Dear colleague,

Four growth rates of a NiSi$_2$ front in oxide-covered Si wires, all at 450 °C, fix the nucleation rate, bracket the lateral step speed and locate the radius where one nucleus per layer gives way to many. The readings below are made for the exercise and rounded as data are.

| Wire | Radius $R$ (nm) | Front speed $v$ (nm/s) |
|---|---|---|
| 1 | 10 ± 0.5 | 0.20 ± 0.01 |
| 2 | 15 ± 0.5 | 0.44 ± 0.02 |
| 3 | 400 | 4.9 ± 0.2 |
| 4 | 600 | 5.0 ± 0.2 |

The errors are standard deviations and independent of each other.

**The model**

The front is a flat disc of radius $R$ that advances in layers of height $h$, with an assumed $h$ = 0.3 nm. Point nuclei appear at random at a constant rate $J$ per area and time, on old and fresh layers alike. The oxide wall adds no nuclei. Each nucleus spreads as a circular island at constant speed $u$. Islands of one layer merge on contact, and steps stop at the wall. The unknowns are $J$ and $u$.

**Thin wires**

Let a layer receive $1+m$ nuclei on average. Nuclei arrive at the rate $\pi R^2J$ and layers start at the rate $v/h$, so in steady growth

$$v=\frac{\pi R^2Jh}{1+m}.$$

To bound $m$, let the first nucleus of a layer lie at $\mathbf r_0$. Its island reaches $\mathbf r$ after a time $|\mathbf r-\mathbf r_0|/u$, and an extra nucleus of the same layer can land at $\mathbf r$ only before that. The mean number of extra nuclei is therefore at most $(J/u)\int|\mathbf r-\mathbf r_0|\,d^2r$. This integral is convex in $\mathbf r_0$ and has circular symmetry, so it is largest at the rim. In polar coordinates about a rim point,

$$\int_{-\pi/2}^{\pi/2}d\varphi\int_0^{2R\cos\varphi}\rho^2\,d\rho=\frac{32}{9}R^3,\qquad 0\le m\le\frac{32JR^3}{9u}.$$

For $JR^3/u\to0$ this gives the single-nucleus law $v=\pi R^2Jh$.

**Wide wires**

For $R\to\infty$ the layer rate $v/h$ depends on $J$ and $u$ alone. Their one combination with the dimension of a rate is $(Ju^2)^{1/3}$, so

$$v_\infty=C\,h\,(Ju^2)^{1/3}$$

with a pure number $C$. Two bounds on $C$ follow from chains of nuclei. A point has gained $n$ layers by time $t$ if and only if there is a chain of $n$ nuclei in which each island reaches the site of the next nucleus before that one forms, and the last island reaches the point by $t$.

*Lower bound.* Go back in time from the point to the latest nucleus whose island could have reached it. No such nucleus lies within a time lag $\tau$ with probability $\exp(-\pi Ju^2\tau^3/3)$, so the mean lag is $\Gamma(4/3)\,[3/(\pi Ju^2)]^{1/3}$. Repeat the search from the nucleus found. It covers earlier times, so the lags are independent. The longest chain has at least as many members as this one, hence

$$C\ge C_-=\frac{(\pi/3)^{1/3}}{\Gamma(4/3)}=1.14.$$

*Upper bound.* The mean number of chains with $n$ members within a time $t$ is

$$J^n\int_{\sum\tau_i\le t}\prod_{i=1}^n\pi u^2\tau_i^2\,d\tau_i=\frac{(2\pi Ju^2)^n\,t^{3n}}{(3n)!}.$$

The probability that such a chain exists is no larger than this number. Since $(3n)!>(3n/e)^{3n}$, the number tends to zero at fixed $n/t>(e/3)(2\pi Ju^2)^{1/3}$ as $t\to\infty$. Hence

$$C\le C_+=\frac e3(2\pi)^{1/3}=1.67.$$

**The crossover**

Define $R_c$ as the radius where the two limiting laws meet, $\pi R_c^2Jh=v_\infty$. Then

$$R_c=\sqrt{\frac C\pi}\left(\frac uJ\right)^{1/3},$$

and the bounds on $C$ place the prefactor between 0.602 and 0.730.

**From your readings to the parameters**

I take wires 3 and 4 to be in the wide limit. Their speeds differ by less than the standard error of the difference, which is consistent with this premise. Their mean is $v_w$ = 4.95 nm/s, which I use for $v_\infty$.

For wire 2 I take $m_2<1$ as a premise. Solving the wide law for $u$ gives

$$u=\left(\frac{v_w}{Ch}\right)^{3/2}J^{-1/2}.$$

Put this and $J=(1+m_2)v_2/(\pi R_2^2h)$ into the bound on $m$. Both $h$ and $R_2$ cancel:

$$m_2\le q\,(1+m_2)^{3/2},\qquad q=\frac{32}{9}\left(\frac{C_+v_2}{\pi v_w}\right)^{3/2}=0.0366.$$

The function $m-q(1+m)^{3/2}$ is concave, negative at $m=0$ and positive at $m=1$ for this $q$. It has one root between them, which gives $m_2\le m_*$ = 0.0387.

Wire 1 tests the quadratic law. The speed of wire 2, scaled by $(R_1/R_2)^2$, is 0.196 nm/s. The factor $(1+m_2)/(1+m_1)$ may shift it, with $m_1\le m_*(R_1/R_2)^3$. Over that whole range the prediction stays within the quoted error of wire 1.

With $J_0=v_2/(\pi R_2^2h)$, the central readings give:

- **Nucleation rate:** $J$ lies between $J_0$ = 0.00207 and $(1+m_*)J_0$ = 0.00216 nm$^{-2}$ s$^{-1}$.
- **Step speed:** $u$ lies between 668 and 1210 nm/s. The lower end takes $C_+$ and the largest $J$, the upper end $C_-$ and the smallest $J$.
- **Crossover radius:** $R_c=R_2\sqrt{v_w/[(1+m_2)v_2]}$ lies between 49.4 and 50.3 nm. Here $h$ cancels, and $C$ enters only through the bound on $m_2$.

Since $h$ is assumed, $J$ and $u$ are values of the model. Both scale as $1/h$.

Front speed $v$ is plotted below against the radius $R$ for the two limiting laws and your four readings, with $h$ = 0.3 nm, $m_2=0$ and $J=J_0$ held fixed. The quadratic law is set by wire 2 and passes close to wire 1, while wires 3 and 4 lie near the level $v_w$. The two laws meet at $R_c$ = 50.3 nm, in the wide gap between the thin and the wide wires.

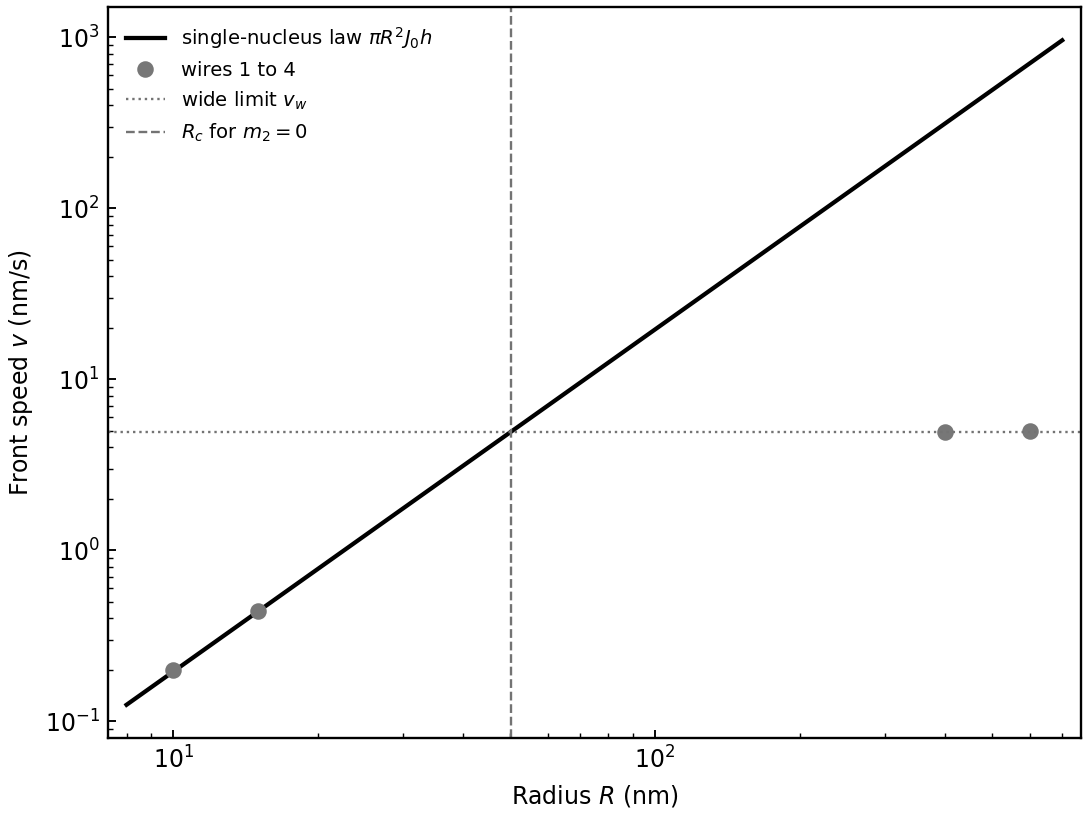

**How the errors carry through**

At fixed $C$, $h$ and $m_2$, take logarithms and differentiate:

$$\frac{\delta J}{J}=\frac{\delta v_2}{v_2}-2\frac{\delta R_2}{R_2},$$

$$\frac{\delta u}{u}=\frac32\frac{\delta v_w}{v_w}-\frac12\frac{\delta v_2}{v_2}+\frac{\delta R_2}{R_2},$$

$$\frac{\delta R_c}{R_c}=\frac{\delta R_2}{R_2}+\frac12\frac{\delta v_w}{v_w}-\frac12\frac{\delta v_2}{v_2}.$$

Let $s_2$, $s_R$ and $s_w$ be the relative standard errors of $v_2$, $R_2$ and $v_w$. To first order the independent errors add in squares:

$$\sigma_J^2=s_2^2+4s_R^2,\qquad \sigma_u^2=\tfrac94s_w^2+\tfrac14s_2^2+s_R^2,\qquad \sigma_{R_c}^2=s_R^2+\tfrac14(s_w^2+s_2^2).$$

The results are 8.1 % for $J$, 5.9 % for $u$ and 4.3 % for $R_c$. The bound $m_*$ is smaller than the relative random error of $J$. For $u$ the order is reversed: half the width of its bracket, relative to the midpoint, exceeds the random error.

The errors of $J$ and $u$ are not independent, because $v_2$ and $R_2$ enter both. Their relative covariance is $-\tfrac12s_2^2-2s_R^2$. As $R_c\propto(u/J)^{1/3}$ at fixed $C$,

$$\sigma_{R_c}^2=\tfrac19\left(\sigma_J^2+\sigma_u^2+s_2^2+4s_R^2\right).$$

Leaving out the covariance would give 3.3 %, which is too small.

For your next run, the radius of wire 2 deserves the effort. Halving its error brings the error of $R_c$ down to 3.2 %, whereas halving the errors of both $v_2$ and $v_w$ brings it to 3.6 %.